Dear colleague,

How much coupling remains between two electronic states after the best diabatisation, and how does it respond when you change the molecule or the range of geometries you probe? I answer for a model of SiH₂, taken as a fragment of the process gas silane. Its electronic parameters are assumed, so every result below is the model's.

The optimal angle

Hold Si on the perpendicular bisector of H–H and leave out rotation. Let x be the displacement, from a reference geometry, of the distance between Si and the H–H midpoint, and y that of the H–H distance. With masses M for Si and m for H, the reduced masses are μ₁ = mM/(m + ½M) and μ₂ = m/2. In the coordinates X = x√μ₁ and Y = y√μ₂ I take the kinetic operator to be −(ħ²/2)∇². Gradients, normals, lengths and areas refer to the (X, Y) plane, and circulation is counted counterclockwise.

Let the adiabatic states ψ₁ and ψ₂ be real, orthonormal, smooth and non-degenerate on a bounded, connected region with a smooth rim, which I call the window. Their coupling is F₁₂ = ⟨ψ₁|∇ψ₂⟩. Define diabatic states χ₁ and χ₂ through a smooth, single-valued angle t:

ψ₁ = cos t χ₁ − sin t χ₂,   ψ₂ = sin t χ₁ + cos t χ₂.

Differentiation gives

F₁₂ = ∇t + Fₜᵣ,   Fₜᵣ = ⟨χ₁|∇χ₂⟩.   (1)

The best angle is the one that minimises J = ∫|F₁₂ − ∇t|² dS over the window. Adding a smooth, single-valued function f to t changes J by

−2∫Fₜᵣ·∇f dS + ∫|∇f|² dS.

With n the outward normal, the divergence theorem gives

∫Fₜᵣ·∇f dS = ∮f n·Fₜᵣ dl − ∫f div Fₜᵣ dS.

This vanishes for every f precisely when div Fₜᵣ = 0 inside and n·Fₜᵣ = 0 on the rim, that is, when

∇²t = div F₁₂ inside,   n·∇t = n·F₁₂ on the rim.   (2)

The remaining change of J is positive unless f is constant, so (2) gives the minimum and fixes t up to a constant. The residual Fₜᵣ is divergence-free, tangential at the rim and orthogonal to the gradient of every single-valued f. Since a gradient has no curl, curl Fₜᵣ = curl F₁₂.

Two rules follow. Adding a single-valued gradient to F₁₂ changes t and leaves the residual alone. On a window without holes, where a curl-free field is such a gradient, the residual is therefore fixed by the curl and is linear in it.

To measure the residual I use the energy ε = ½ħ²J/S, where S is the window's area. It is the window average of the part of the diagonal correction (ħ²/2)⟨∇χ₁|∇χ₁⟩ that is due to χ₂.

The model

In a fixed basis of three electronic states, put u = αx and v = βy, with |v| < 1, and define the orthonormal vectors

e₁ = (cos u, 0, −sin u),
e₂ = (−v sin u, √(1 − v²), −v cos u),
e₃ = e₁ × e₂.

The rates α and β say how fast the plane of e₁ and e₂ tilts towards the third basis state. Let e₃ be an eigenstate lying above the other two. In the plane, let the Hamiltonian have the elements H₁₁ = −kx, H₂₂ = kx and H₁₂ = V, with k and V positive. This is an avoided crossing with energies ∓√(k²x² + V²) and states

ψ₁ = cos θ e₁ − sin θ e₂,   ψ₂ = sin θ e₁ + cos θ e₂,

where θ = π/4 − ½ arctan(kx/V). Since e₁·∂e₂/∂x = −αβy and e₁·∂e₂/∂y = 0,

F₁₂ = ∇θ − (By/√μ₁, 0),   B = αβ.   (3)

The curl is uniform and equals C = B/√(μ₁μ₂).

Take the window x²/a² + y²/b² ≤ 1. Write t = θ + δ and fix the constant by δ = 0 at the centre. The second term of (3) has no divergence, so (2) requires ∇²δ = 0. The trial form δ = −Bwxy satisfies this and leaves

Fₜᵣ = B(−(1 − w)y/√μ₁, wx/√μ₂).

The normal points along (x/(a²√μ₁), y/(b²√μ₂)), so the rim condition reads (1 − w)/(μ₁a²) = w/(μ₂b²). Hence

δ = −Bwxy,   w = μ₂b²/(μ₁a² + μ₂b²).   (4)

The window averages of x² and y² are a²/4 and b²/4, which gives

ε = ħ²B²a²b²/[8(μ₁a² + μ₂b²)].   (5)

The diabatic states are χ₁ = cos δ e₁ + sin δ e₂ and χ₂ = −sin δ e₁ + cos δ e₂. The potential coupling that you would put into a diabatic fit is thus

W₁₂ = ⟨χ₁|H|χ₂⟩ = V cos 2δ + kx sin 2δ.   (6)

I assume α = 1.0 Å⁻¹, β = 0.8 Å⁻¹, k = 2 eV/Å and V = 0.1 eV. The masses are M = 27.977 amu and m = 1.008 amu, and the window has a = 0.3 Å and b = 0.4 Å. Then w = 0.323 and ε = 0.0193 meV. I follow δ and W₁₂ at the point P with x = 0.2 Å and y = 0.2 Å, which lies inside every window of changes 1 to 6. There δ = −10.3 mrad and W₁₂ = 91.7 meV. Each change below starts from this reference case.

Change 1: halve V

A narrower avoided crossing makes the adiabatic states turn faster, so the peak of F₁₂ should grow. But V enters (3) through a gradient. By the first rule, t should absorb the whole change and ε should stay put.

The slope ∂θ/∂x = −kV/[2(k²x² + V²)] has its largest magnitude, ½k/V, at x = 0. This doubles from 10 to 20 Å⁻¹. Equations (4) and (5) do not contain V, so δ and ε are unchanged, while (6) lowers W₁₂ at P to 41.7 meV. The height of the peak in F₁₂ therefore does not determine how much coupling survives diabatisation.

Change 2: raise both tilt rates by a factor 1.2

The curl is proportional to αβ. By the second rule the residual should grow as the square of the factor, and ε as its fourth power.

Equation (5) gives ε = 0.0400 meV, a rise of 107 percent. At P the angle δ becomes −14.9 mrad and W₁₂ falls to 88.1 meV. Reversing the sign of one rate instead reverses δ and leaves ε as it was. If either rate is zero, the curl vanishes and the diabatisation removes F₁₂ completely.

Change 3: enlarge both axes by a factor L = 1.5

By Stokes' theorem the circulation of the residual round the rim is CS, which grows as L². The rim grows as L. The residual should therefore grow as L, and ε as L².

In (5) the numerator gains L⁴ and the denominator L², so ε rises by a factor 2.25 to 0.0434 meV. The ratio w is unchanged, so δ and W₁₂ at P keep their values. The rise comes from the added outer geometries, since the residual at each old geometry is the same as before.

Change 4: reshape the window at fixed area

Replace a by sa and b by b/s. The circulation CS is now fixed, and a longer rim can carry it with a weaker field. Because w < 1/2, we have a√μ₁ > b√μ₂: the reference window is longer along X than along Y, although a < b. I therefore expect stretching along x to lower ε, and compressing along x to raise it until the window is a circle in (X, Y).

Equation (5) gives

ε(s)/ε(1) = 1/[(1 − w)s² + w/s²],

with the reference value of w. For s = 1.25, ε falls by 20.9 percent to 0.0152 meV. At P, δ becomes −5.23 mrad and W₁₂ rises to 95.8 meV. The denominator is smallest at s⁴ = w/(1 − w), or s = 0.831, which is the circle. There ε reaches its maximum of 0.0206 meV, 6.9 percent above the reference.

Change 5: move the window to longer H–H distances

Shift the centre to y₀ = 0.1 Å. Since the curl is uniform, the residual should move with the window and ε should not change. The second term of (3), however, now has a negative mean along X. A gradient can absorb that mean, so δ should fall wherever x is positive.

The solution of (2) is

δ = −By₀x − Bwx(y − y₀).

Its residual is the old one with y replaced by y − y₀, which confirms that ε is unchanged. At a fixed geometry δ changes by −B(1 − w)y₀x. At P it becomes −21.2 mrad, and W₁₂ falls by 9.52 percent to 83.0 meV. The Hamiltonian has not changed at all, so this difference in W₁₂ comes from the choice of window.

Change 6: replace H by D

The electronic states and the window in (x, y) stay the same, but with m = 2.014 amu the masses μ₁ and μ₂ grow by factors r₁ = 1.872 and r₂ = 1.998. For any trial angle, the two squared components that make up ε are divided by r₁ and r₂. The minimum must therefore be multiplied by a factor between 1/r₂ = 0.500 and 1/r₁ = 0.534. Since r₂ > r₁, the y component becomes relatively cheaper. The optimum should put more of the residual there, which means a larger w.

Equation (5) gives the factor

1/[(1 − w)r₁ + wr₂] = 0.523,

so ε = 0.0101 meV. The value of w rises to 0.337. At P, δ becomes −10.8 mrad and W₁₂ becomes 91.3 meV. The optimal diabatic potentials thus depend on the isotope even though the adiabatic energies do not.

The residual energy ε is plotted for both isotopes against the stretch factor s of change 4, with the tilt rates and the product of the semi-axes, ab = 0.12 Å², held at their reference values. Each curve peaks where the window is a circle in (X, Y), at s = 0.831 for H and s = 0.844 for D, and falls as the window is elongated in either direction. Whatever the shape, D leaves about half as much residual energy as H.

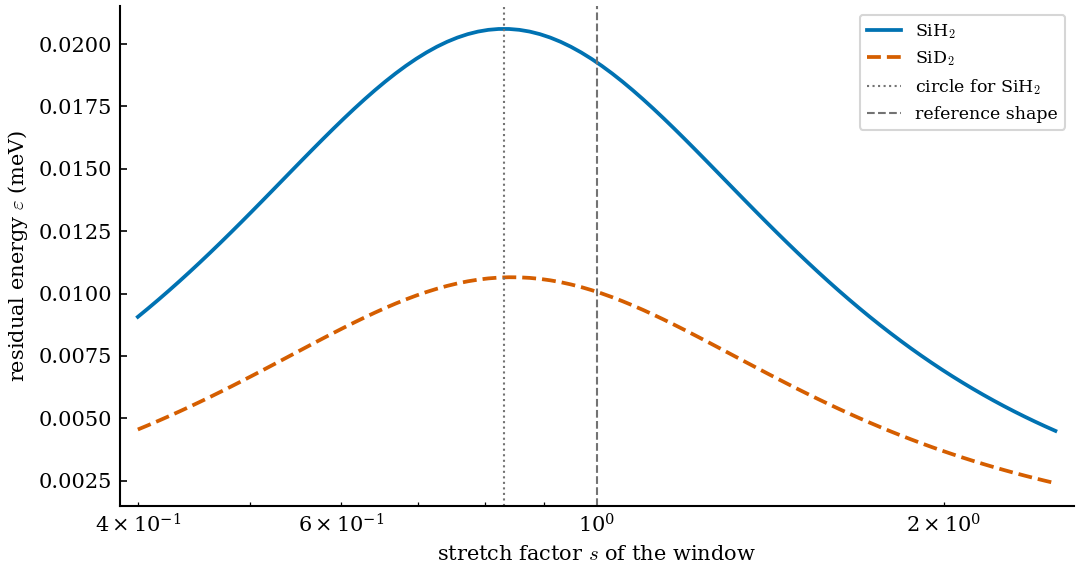

Change 7: turn the avoided crossing into a conical intersection

Replace V by k′y with k′ > 0. The two energies now meet at the origin, and 2θ is the polar angle of the point (kx, k′y). Thus θ gains π on each loop, and ψ₁ and ψ₂ change sign, while F₁₂ remains single-valued. The gradient of a single-valued t has no circulation and cannot remove this π. I expect ε to rise, and to diverge as the window closes in on the intersection.

Use polar coordinates ρ and φ in the (X, Y) plane. Take the circular window of change 4, whose radius obeys ρ₁² = ab√(μ₁μ₂), and cut out the disc ρ < ηρ₁. On the remaining ring F₁₂ is smooth, so the derivation of (2) applies. The difference θ − φ/2 is single-valued, and the second term of (3) equals (C/2)(−Y, X) − ∇(CXY/2). Apart from single-valued gradients, F₁₂ is therefore an azimuthal field of strength

1/(2ρ) + Cρ/2.

This field is divergence-free and tangential on both rims, so it is the residual. With g = Cρ₁² = Bab, averaging its square over the ring gives

ε = [ħ²/(4ρ₁²)] [ln(1/η)/(1 − η²) + g + g²(1 + η²)/4].   (7)

For η = 0.1 this is 21.7 meV, or 1130 times the reference value, and it diverges logarithmically as η → 0.

Now let t gain π per loop, by adding φ/2 to it. The added term has zero Laplacian and zero normal derivative on both rims, so the new angle satisfies the same equations (2). It removes the 1/(2ρ) term from the residual, and of (7) there remains

ε = ħ²g²(1 + η²)/(16ρ₁²) = 0.0208 meV.

As η → 0 this tends to the value for the circle in change 4. The sign change of the rotation also cancels that of ψ₁ and ψ₂, so χ₁ and χ₂ are single-valued. When your window encircles an intersection, you must therefore specify the gain of t per loop along with (2). With the gain π, the residual is again set by the tilt towards the third state, the window and the masses.

With best wishes